# Fano configuration interaction and the asymmetric profile

## 1. Premises and conventions

**P1 (states).** A time-independent Hamiltonian $H$ acts on the space spanned by one discrete state $|\varphi\rangle$ and one non-degenerate continuum $|\psi_E\rangle$. The label $E$ runs over an interval, the band. The normalisation is

$$\langle\varphi|\varphi\rangle=1,\qquad \langle\varphi|\psi_E\rangle=0,\qquad \langle\psi_{E'}|\psi_E\rangle=\delta(E-E').$$

**P2 (coupling).** The matrix elements of $H$ are

$$\langle\varphi|H|\varphi\rangle=E_0,\qquad \langle\psi_E|H|\varphi\rangle=V_E,\qquad \langle\psi_{E'}|H|\psi_E\rangle=E\,\delta(E-E').$$

$E_0$ lies inside the band. $V_E$ is square integrable, and smooth and non-zero inside the band. With the normalisation of P1, $|V_E|^2$ is an energy.

**P3 (probe).** An initial state $|i\rangle$ of energy $E_i$ lies outside this space. The perturbation $Te^{-i\omega t}+T^\dagger e^{i\omega t}$ connects it to the space, with amplitudes

$$M_\varphi=\langle\varphi|T|i\rangle,\qquad M_E=\langle\psi_E|T|i\rangle .$$

For tunnelling, $\omega=0$. $M_E$ is square integrable, smooth and non-zero. $T$ is treated to first order by the golden rule: the observation time is long compared with $\hbar$ divided by the finest energy scale of the spectrum, and short compared with the time to deplete $|i\rangle$. The coupling $V_E$ is kept to all orders.

**Conventions.** States evolve as $e^{-iEt/\hbar}$. Energy integrals run over the band. $\mathcal P$ denotes the principal value, and the Sokhotski–Plemelj formula reads

$$\frac{1}{x\pm i0}=\mathcal P\frac1x\mp i\pi\delta(x). \tag{1}$$

## 2. Eigenstates inside the band

For an energy $E$ inside the band, expand the solution of $H|\Psi_E\rangle=E|\Psi_E\rangle$ as

$$|\Psi_E\rangle=a\,|\varphi\rangle+\int dE'\,b_{E'}\,|\psi_{E'}\rangle ,$$

where $a$ and $b_{E'}$ depend on $E$. Project the eigenvalue equation on $\langle\varphi|$ and on $\langle\psi_{E'}|$, using P1 and P2:

$$(E-E_0)\,a=\int dE'\,V_{E'}^*\,b_{E'}, \tag{2}$$

$$(E-E')\,b_{E'}=V_{E'}\,a . \tag{3}$$

The amplitude $a$ cannot vanish. If it did, (3) would give $b_{E'}\propto\delta(E-E')$, and (2) with $V_E\neq0$ would force the coefficient to be zero.

Equation (3) cannot be divided by $E-E'$ at $E'=E$. The general solution of $x\,y(x)=1$ among distributions is $y=\mathcal P(1/x)+z\,\delta(x)$ with arbitrary $z$, because $x\,\delta(x)=0$. Hence

$$b_{E'}=\left[\mathcal P\frac{1}{E-E'}+z\,\delta(E-E')\right]V_{E'}\,a . \tag{4}$$

Insert (4) into (2) and cancel $a$:

$$E-E_0=F(E)+z\,|V_E|^2,\qquad F(E)=\mathcal P\!\int dE'\,\frac{|V_{E'}|^2}{E-E'} . \tag{5}$$

This equation fixes $z$ and puts no condition on $E$. Each energy inside the band therefore has one eigenstate. Define the width function and the reduced energy,

$$\Gamma(E)=2\pi|V_E|^2,\qquad \epsilon=\frac{2\,[E-E_0-F(E)]}{\Gamma(E)} . \tag{6}$$

Then (5) gives $z=\pi\epsilon$. The remaining unknown is $a$.

## 3. Normalisation

The overlap of two eigenstates contains a product of two singular factors. To evaluate it, move the poles off the real axis. By (1), the solution (4) is

$$b_{E'}=\left[\frac{1}{E-E'+i0}+\pi(\epsilon+i)\,\delta(E-E')\right]V_{E'}\,a .$$

Introduce the self-energy $\Sigma_E$ and the denominator $K_E$:

$$\Sigma_E=\int dE'\,\frac{|V_{E'}|^2}{E-E'+i0}=F-\frac{i\Gamma}{2},\qquad K_E=E-E_0-\Sigma_E=\frac{\Gamma}{2}(\epsilon+i). \tag{7}$$

Choose $a$ so that the delta function in $b_{E'}$ has unit coefficient, and mark this choice by a plus sign:

$$a_E^+=\frac{1}{\pi V_E(\epsilon+i)}=\frac{V_E^*}{K_E},\qquad b^+_{E'}=\delta(E-E')+\frac{V_{E'}\,a_E^+}{E-E'+i0} . \tag{8}$$

**Claim.** The states $|\Psi_E^+\rangle$ with coefficients (8) are normalised to a delta function in energy.

**Proof.** Take two energies $E$ and $\bar E$, and write $N=(a_{\bar E}^+)^*a_E^+$. The discrete components contribute $N$ to the overlap. The continuum components contribute a delta function, two cross terms and an integral:

$$\langle\Psi^+_{\bar E}|\Psi^+_E\rangle=\delta(E-\bar E)+N+\frac{V_{\bar E}\,a_E^+-V_E^*\,(a_{\bar E}^+)^*}{E-\bar E+i0}+NJ,$$

$$J=\int dE'\,\frac{|V_{E'}|^2}{(\bar E-E'-i0)(E-E'+i0)} .$$

For $\zeta=E+i\eta$ and $\bar\zeta=\bar E-i\eta$ with $\eta>0$, partial fractions give

$$\frac{1}{(\bar\zeta-E')(\zeta-E')}=\frac{1}{\zeta-\bar\zeta}\left[\frac{1}{\bar\zeta-E'}-\frac{1}{\zeta-E'}\right].$$

Multiply by $|V_{E'}|^2$, integrate and let $\eta\to0$:

$$J=\frac{\Sigma_{\bar E}^*-\Sigma_E}{E-\bar E+i0} .$$

By (8), $V_E^*=a_E^+K_E$ and $V_{\bar E}=(a_{\bar E}^+)^*K_{\bar E}^*$. The numerator of the cross terms is thus $N(K_{\bar E}^*-K_E)$. Put all terms except the delta function over the common denominator:

$$\langle\Psi^+_{\bar E}|\Psi^+_E\rangle-\delta(E-\bar E)=N\,\frac{(E-\bar E)+(K_{\bar E}^*+\Sigma_{\bar E}^*)-(K_E+\Sigma_E)}{E-\bar E+i0} .$$

By (7), $K_E+\Sigma_E=E-E_0$ and $K_{\bar E}^*+\Sigma_{\bar E}^*=\bar E-E_0$. The numerator vanishes identically, which proves the claim.

## 4. The resonant phase

Define the angle $\Delta$ by

$$\cot\Delta=-\epsilon,\qquad 0<\Delta<\pi . \tag{9}$$

Equivalently,

$$\Delta=\frac\pi2+\arctan\epsilon,\qquad \sin\Delta=\frac{1}{\sqrt{1+\epsilon^2}},\qquad \cos\Delta=\frac{-\epsilon}{\sqrt{1+\epsilon^2}} .$$

As $\epsilon$ runs from $-\infty$ to $+\infty$, $\Delta$ rises from $0$ to $\pi$ and passes $\pi/2$ at $\epsilon=0$. The last two relations give

$$\frac{1}{\epsilon+i}=\frac{\epsilon-i}{1+\epsilon^2}=-e^{i\Delta}\sin\Delta .$$

A phase factor does not change the normalisation, so set $|\Psi_E\rangle=-e^{-i\Delta}|\Psi_E^+\rangle$. For this state

$$a=\frac{\sin\Delta}{\pi V_E} . \tag{10}$$

The coefficient of the delta function in (4) becomes $zV_Ea=\epsilon\sin\Delta=-\cos\Delta$. The normalised eigenstate is

$$|\Psi_E\rangle=\frac{\sin\Delta}{\pi V_E}\,|\Phi_E\rangle-\cos\Delta\,|\psi_E\rangle, \tag{11}$$

$$|\Phi_E\rangle=|\varphi\rangle+\mathcal P\!\int dE'\,\frac{V_{E'}}{E-E'}\,|\psi_{E'}\rangle . \tag{12}$$

$|\Phi_E\rangle$ is the discrete state modified by an admixture of continuum states at other energies.

**$\Delta$ is a scattering phase shift.** Form the packet $\int dE\,c(E)\,e^{-iEt/\hbar}|\Psi_E^+\rangle$ with a smooth $c(E)$ supported inside the band. By (8), its component along $|\psi_{E'}\rangle$ is

$$e^{-iE't/\hbar}\left[c(E')+V_{E'}\int dE\,c(E)\,a_E^+\,\frac{e^{-i(E-E')t/\hbar}}{E-E'+i0}\right].$$

The singular factor is a time integral:

$$\frac{e^{-ixt/\hbar}}{x+i0}=-\frac i\hbar\int_{-\infty}^{t}dt'\,e^{-i(x+i0)t'/\hbar} .$$

It tends to $0$ for $t\to-\infty$ and to $-2\pi i\,\delta(x)$ for $t\to+\infty$. The packet therefore enters with amplitude $c(E)$ and leaves with amplitude $S(E)\,c(E)$, where

$$S=1-2\pi i\,V_E\,a_E^+=1-\frac{2i}{\epsilon+i}=\frac{\epsilon-i}{\epsilon+i}=e^{2i\Delta} . \tag{13}$$

## 5. The transition rate

The final states are normalised in energy, so the golden rule needs no further density of states. At $E=E_i+\hbar\omega$ define

$$\sigma(E)=\frac{2\pi}{\hbar}\,|\langle\Psi_E|T|i\rangle|^2,\qquad \sigma_0(E)=\frac{2\pi}{\hbar}\,|M_E|^2 .$$

Here $\sigma_0$ is the rate into the continuum in the absence of the discrete state. Dividing both rates by an incident flux gives cross sections with the same ratio.

Take the adjoint of (11), which turns $V_E$ into $V_E^*$:

$$\langle\Psi_E|T|i\rangle=\frac{\sin\Delta}{\pi V_E^*}\,\langle\Phi_E|T|i\rangle-\cos\Delta\;M_E .$$

Define the asymmetry parameter, and expand it with (12):

$$q=\frac{\langle\Phi_E|T|i\rangle}{\pi V_E^*\,\langle\psi_E|T|i\rangle}=\frac{1}{\pi V_E^*M_E}\left[M_\varphi+\mathcal P\!\int dE'\,\frac{V_{E'}^*M_{E'}}{E-E'}\right]. \tag{14}$$

The first term is the direct path from $|i\rangle$ to $|\varphi\rangle$. The second is the path through the continuum. With (9),

$$\langle\Psi_E|T|i\rangle=M_E\,(q\sin\Delta-\cos\Delta)=M_E\,\frac{q+\epsilon}{\sqrt{1+\epsilon^2}} . \tag{15}$$

The squared modulus is

$$\sigma=\sigma_0\,\frac{|q+\epsilon|^2}{1+\epsilon^2} . \tag{16}$$

Equation (16) rests on P1–P3. In it $\sigma_0$, $\Gamma$, $F$ and $q$ are functions of $E$, and $q$ may be complex.

**Phase conventions drop out of $q$.** Rephasing $|\varphi\rangle$ multiplies $M_\varphi$ and every $V_E^*$ by the same factor. Rephasing $|\psi_E\rangle$ leaves $V_E^*M_E$ unchanged. Rephasing $|i\rangle$ multiplies $M_\varphi$ and every $M_E$ by the same factor. In each case (14) is unchanged.

**Condition for real $q$.** Suppose an antiunitary time reversal commutes with $H$ and $T$ and, for suitable phases, leaves $|\varphi\rangle$, $|\psi_E\rangle$ and $|i\rangle$ invariant. Each of $V_E$, $M_E$ and $M_\varphi$ then equals its own complex conjugate, and $q$ is real. Equation (16) becomes the **Fano profile**

$$\boxed{\;\sigma=\sigma_0\,f(\epsilon),\qquad f(\epsilon)=\frac{(q+\epsilon)^2}{1+\epsilon^2}\;} \tag{17}$$

with $\epsilon$ and $\Gamma$ from (6) and $q$ from (14).

## 6. Constant parameters: the wide flat band

**P4.** $V_E=V$ and $M_E=M$ are real constants on the band $-D_1<E<D_2$, and $M_\varphi$ is real. The limit $D_1,D_2\to\infty$ is taken at fixed ratio $D_1/D_2$.

Both (5) and (14) now contain the same integral. The interval symmetric about $E$ drops out of the principal value, and the rest gives

$$\lambda(E)=\frac1\pi\,\mathcal P\!\int_{-D_1}^{D_2}\frac{dE'}{E-E'}=\frac1\pi\ln\frac{E+D_1}{D_2-E}\;\longrightarrow\;\lambda=\frac1\pi\ln\frac{D_1}{D_2} . \tag{18}$$

In the limit, $\sigma_0$, $\Gamma$, $F$ and $q$ are constants:

$$F=\frac{\Gamma\lambda}{2},\qquad q=q_d+\lambda,\qquad q_d=\frac{M_\varphi}{\pi VM} . \tag{19}$$

The reduced energy is linear in $E$:

$$\epsilon=\frac{2(E-E_r)}{\Gamma},\qquad E_r=E_0+F .$$

For $D_1\neq D_2$, $q$ is non-zero even when the direct amplitude $M_\varphi$ vanishes. P4 is assumed from here on.

## 7. Shape of the profile

Differentiate (17) at constant $q$:

$$\frac{df}{d\epsilon}=\frac{2(q+\epsilon)(1+\epsilon^2)-2\epsilon(q+\epsilon)^2}{(1+\epsilon^2)^2}=\frac{2(q+\epsilon)(1-q\epsilon)}{(1+\epsilon^2)^2} .$$

For $q\neq0$ there are two stationary points, $\epsilon=-q$ and $\epsilon=1/q$. To classify them, use the identity $(q+\epsilon)^2+(1-q\epsilon)^2=(1+q^2)(1+\epsilon^2)$, which gives

$$f=1+q^2-\frac{(1-q\epsilon)^2}{1+\epsilon^2} .$$

Together with (17) this shows $0\le f\le1+q^2$. Both bounds are reached:

$$f(-q)=0,\qquad f(1/q)=1+q^2 . \tag{20}$$

The zero and the maximum lie at

$$E_{\min}=E_r-\frac{q\Gamma}{2},\qquad E_{\max}=E_r+\frac{\Gamma}{2q}, \tag{21}$$

on opposite sides of $E_r$. By (19), $\lambda$ cancels from the position of the zero: $E_{\min}=E_0-q_d\Gamma/2=E_0-VM_\varphi/M$.

**Origin of the asymmetry.** In (15), $\sin\Delta$ is positive on both sides of $E_r$, whereas $\cos\Delta$ changes sign. For $q>0$ the amplitude through $|\Phi_E\rangle$ and the amplitude into $|\psi_E\rangle$ subtract below $E_r$ and add above it. At $\epsilon=-q$ they cancel.

**Even and odd parts.** Expanding the numerator of (17) gives

$$f=1+\frac{q^2-1}{1+\epsilon^2}+\frac{2q\epsilon}{1+\epsilon^2} . \tag{22}$$

Consequences:

- $f\to1$ for $|\epsilon|\to\infty$, so $\sigma_0$ is the background.
- For $q=0$, $f=\epsilon^2/(1+\epsilon^2)$ is a symmetric dip of full width $\Gamma$ at half depth.
- For $q=\pm1$, $f-1$ is odd in $\epsilon$.
- For $|q|\to\infty$, $f/q^2\to1/(1+\epsilon^2)$, a Lorentzian of full width $\Gamma$ at half height.
- Reversing the sign of $q$ mirrors the profile about $E_r$.

The odd term drops out of a symmetric integral:

$$\int_{-L}^{L}(f-1)\,d\epsilon=2(q^2-1)\arctan L\;\longrightarrow\;\pi(q^2-1)\quad(L\to\infty).$$

The net area is a deficit for $|q|<1$ and an excess for $|q|>1$.

**The zero requires real $q$.** If $M_\varphi$ is allowed to be complex, so that $q=q_1+iq_2$, the numerator of (16) is $(q_1+\epsilon)^2+q_2^2$. For $q_2\neq0$ it is positive at every energy.

## 8. The resonance in time

By (10) and (6), the weight of the discrete state per unit energy is

$$|a|^2=\frac{\sin^2\Delta}{\pi^2V^2}=\frac{\Gamma/2\pi}{(E-E_r)^2+\Gamma^2/4} . \tag{23}$$

Its integral over the real line is $1$. Under P4 the states $|\Psi_E\rangle$ therefore carry the whole of $|\varphi\rangle$, and the survival amplitude is

$$A(t)=\langle\varphi|e^{-iHt/\hbar}|\varphi\rangle=\int dE\,|a|^2\,e^{-iEt/\hbar} .$$

For $t>0$ close the contour clockwise in the lower half plane. It encloses the pole $E=E_r-i\Gamma/2$, where (23) has residue $i/2\pi$. Hence

$$A(t)=e^{-iE_rt/\hbar}\,e^{-\Gamma t/2\hbar},\qquad |A|^2=e^{-t/\tau},\qquad \tau=\frac{\hbar}{\Gamma} . \tag{24}$$

So $F$ is the shift of the level, and $\Gamma/\hbar$ is its decay rate.

**Delay.** Take a packet much narrower in energy than $\Gamma$, and expand the phase $2\Delta$ of (13) to first order about its centre. The linear term replaces $t$ by $t-t_d$ in the outgoing packet, with

$$t_d=2\hbar\,\frac{d\Delta}{dE}=\frac{4\tau}{1+\epsilon^2} . \tag{25}$$

**Profile and decay.** Since $(q-i)^2=q^2-1-2iq$, equation (22) can be written as

$$f=1+\mathrm{Re}\,\frac{(q-i)^2}{1-i\epsilon}=1+\mathrm{Re}\left[(q-i)^2\int_0^\infty du\,e^{-u(1-i\epsilon)}\right]. \tag{26}$$

With $u=\Gamma t/2\hbar$ the integrand is $e^{iEt/\hbar}A(t)$. The structure in the spectrum is thus the one-sided Fourier transform of the decay amplitude, weighted by $(q-i)^2$. The decay law (24) is independent of the probe, which enters $f$ through the modulus and phase of this weight.

## 9. Tunnelling into an adatom on a metal

**P5 (sample).** The electrons do not interact and are spin degenerate. The adatom supplies one effective level $|\varphi\rangle$. The substrate supplies wide flat continua $|E,n\rangle$, orthonormal in the channel index $n$, with common band edges as in P4. Their couplings $V_n=\langle E,n|H|\varphi\rangle$ and probe amplitudes $M_n=\langle E,n|T|i\rangle$ are real constants, with $\sum_nV_nM_n\neq0$.

**P6 (junction).** The states $|i\rangle$ belong to a tip with a constant density of states $\rho$ per spin, and all have the same amplitudes $M_n$ and $M_\varphi$. Tip and sample are each in equilibrium at temperature $\Theta$. Energies are measured from the Fermi level of the sample. The sample is at voltage $U$ relative to the tip, so the Fermi level of the tip lies at $eU$, with $e>0$. The parameters of the model depend on neither $U$ nor $\Theta$.

**Reduction to one continuum.** At each energy form the normalised combination

$$|\psi_E\rangle=\frac1V\sum_nV_n\,|E,n\rangle,\qquad V^2=\sum_nV_n^2 .$$

It has coupling $\langle\psi_E|H|\varphi\rangle=V$ and probe amplitude $M=\sum_nV_nM_n/V$. A combination $\sum_nc_n|E,n\rangle$ orthogonal to it obeys $\sum_nc_n^*V_n=0$. It does not couple to $|\varphi\rangle$ and remains an eigenstate of $H$. Sections 2–8 therefore apply to $|\varphi\rangle$ and $|\psi_E\rangle$.

Define

$$M_{\rm tot}^2=\sum_nM_n^2,\qquad \beta=\frac{M^2}{M_{\rm tot}^2} .$$

The Cauchy–Schwarz inequality gives $0<\beta\le1$. The uncoupled combinations carry the squared amplitude $M_{\rm tot}^2-M^2$. Rates into orthogonal final states add, so a tip state of energy $E$ empties at the rate

$$R(E)=\frac{2\pi}{\hbar}\,M_{\rm tot}^2\,[\,1-\beta+\beta f(\epsilon)\,] .$$

**Current.** Let $n_F(E)=1/(e^{E/k_B\Theta}+1)$. The forward and backward transitions have the same squared matrix element. Their occupation factors combine to

$$n_F(E-eU)\,[1-n_F(E)]-n_F(E)\,[1-n_F(E-eU)]=n_F(E-eU)-n_F(E).$$

Count the current as positive when electrons pass from tip to sample. With both spins,

$$I=2e\rho\int dE\,R(E)\,[\,n_F(E-eU)-n_F(E)\,] .$$

**Conductance.** Differentiate with respect to $U$ and substitute $E=eU+k_B\Theta\,x$. With $g=dI/dU$ and $g_0=4\pi e^2\rho M_{\rm tot}^2/\hbar$,

$$\frac{g}{g_0}=1-\beta+\beta\int_{-\infty}^{\infty}dx\,w(x)\,f(\epsilon_U+\theta x), \tag{27}$$

$$w(x)=\frac{1}{4\cosh^2(x/2)},\qquad \epsilon_U=\frac{2(eU-E_r)}{\Gamma},\qquad \theta=\frac{2k_B\Theta}{\Gamma} .$$

The weight $w$ has unit integral. At zero temperature, therefore,

$$\frac{g}{g_0}=1-\beta+\beta\,\frac{(q+\epsilon_U)^2}{1+\epsilon_U^2} . \tag{28}$$

By (20) and (21), for $q\neq0$ the extremes lie at $U_{\min}=E_{\min}/e$ and $U_{\max}=E_{\max}/e$, with

$$\frac{g_{\min}}{g_0}=1-\beta,\qquad \frac{g_{\max}}{g_0}=1+\beta q^2 . \tag{29}$$

At the zero of $f$, the uncoupled channels carry the whole conductance. Relations (21) and (29) can be inverted:

$$q^2=\frac{g_{\max}-g_0}{g_0-g_{\min}},\qquad \Gamma=\frac{2q}{1+q^2}\,e\,(U_{\max}-U_{\min}). \tag{30}$$

Since $\Gamma>0$, the sign of $q$ is that of $U_{\max}-U_{\min}$.

**Finite temperature.** Insert (26) into (27). The double integral converges absolutely, so the order may be exchanged. The integral over $x$ is the Fourier transform

$$\int_{-\infty}^{\infty}dx\,w(x)\,e^{ikx}=\frac{\pi k}{\sinh\pi k}$$

at $k=\theta u$. Taking the real part gives

$$\frac{g}{g_0}=1+\beta\int_0^\infty du\,e^{-u}\,\frac{\pi\theta u}{\sinh\pi\theta u}\,\Big[(q^2-1)\cos(\epsilon_Uu)+2q\sin(\epsilon_Uu)\Big]. \tag{31}$$

Temperature thus multiplies the decay amplitude by a second damping factor. For $\Theta>0$, (27) averages $f$ with a positive weight, so $g$ lies strictly between the two values (29).

## 10. Numerical illustration: a model of Co on Au(111)

Represent the Co adatom by the level of P5 and the Au(111) substrate by its continua. The parameters in the table are assumed, and the results belong to this model, not to the real adatom.

| Assumed parameter | Value |
|---|---|
| unshifted level $E_0$ | 4 meV |
| width $\Gamma$ | 10 meV |
| band extent below the Fermi level, $D_1$ | 6 eV |
| band extent above the Fermi level, $D_2$ | 3 eV |
| direct part $q_d$ of the asymmetry | 0.5 |
| coupled fraction $\beta$ | 0.4 |

The spectrum is evaluated for $|U|$ up to 30 mV, at zero temperature, at 5 K and at 20 K.

**Constancy of the parameters in this window.** For the finite band, $\lambda(E)$ in (18) differs from its limit by at most 0.0048 for $|E|$ up to 30 meV.

For the tunnelling amplitudes, assume a rectangular barrier of width $d$ = 0.6 nm between electrodes of equal work function $W$. For Au(111), $W$ = 5.33 eV (compiled value, Patra 2017). An electron of energy $E$ meets the mean barrier height $B=W+eU/2-E$, and the squared amplitudes scale as

$$\exp\!\left(-\frac{2d\sqrt{2m_eB}}{\hbar}\right),$$

with $m_e$ the electron mass. For $E$ between the two Fermi levels, $|B-W|\le e|U|/2$. Over the window this factor then departs from its value at $B=W$ by at most 2.0 %. The values below take $\lambda$ and the amplitudes as constant, according to P4–P6.

**Resonance parameters.**

- Coupling, from (6): $V^2=\Gamma/2\pi$ = 1.59 meV.
- Band term, from (18): $\lambda$ = 0.221.
- Shift and position, from (19): $F$ = 1.10 meV and $E_r$ = 5.10 meV.
- Asymmetry, from (19): $q$ = 0.721.
- Lifetime, from (24): $\tau$ = 65.8 fs.
- Delay at $E_r$, from (25): $4\tau$ = 263 fs.
- Height of the profile, from (20): $1+q^2$ = 1.52.
- Thermal parameter: $\theta$ = 0.0862 at 5 K and 0.345 at 20 K.

**Spectrum.** The phase follows from (9), the zero-temperature column from (28), and the last two columns from (31).

| Point | $U$ (mV) | $\epsilon_U$ | $\Delta/\pi$ | $g/g_0$, 0 K | $g/g_0$, 5 K | $g/g_0$, 20 K |
|---|---|---|---|---|---|---|
| lower end | -30.00 | -7.02 | 0.045 | 0.916 | 0.916 | 0.915 |
| zero of $f$ | 1.50 | -0.72 | 0.301 | 0.600 | 0.607 | 0.682 |
| $eU=E_r$ | 5.10 | 0 | 1/2 | 0.808 | 0.812 | 0.845 |
| maximum of $f$ | 12.04 | 1.39 | 0.801 | 1.208 | 1.206 | 1.170 |
| upper end | 30.00 | 4.98 | 0.937 | 1.104 | 1.104 | 1.105 |

At zero temperature the conductance dips by 40.0 % of $g_0$ and peaks 20.8 % above $g_0$. The dip is deeper than the peak is high because $q^2<1$, and it lies at the lower voltage because $q>0$. Its minimum is displaced from $E_r/e$ by 3.60 mV, and the two extremes are 10.5 mV apart. The conductance difference between these two voltages, in units of $g_0$, falls from 0.608 at zero temperature to 0.599 at 5 K and 0.489 at 20 K.

The plot below shows $g/g_0$ against $U$ from (28) at zero temperature and from (31) at 5 K and 20 K, for $q$ = 0.721, $\beta$ = 0.4 and $\Gamma$ = 10 meV. At zero temperature the dip and the peak lie on opposite sides of $E_r/e$ and reach the bounds $1-\beta$ and $1+\beta q^2$ of (29). The curve at 5 K is almost the same, whereas at 20 K the dip is partly filled and the peak is lowered, with little change in the wings.

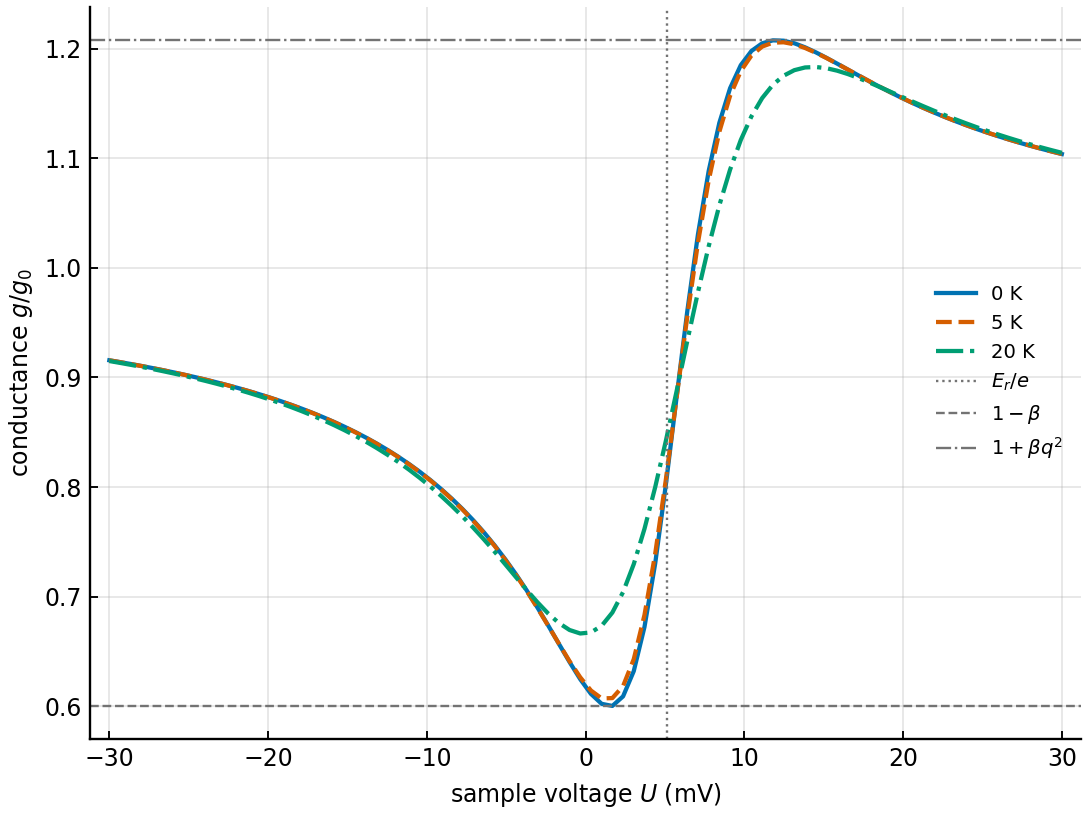

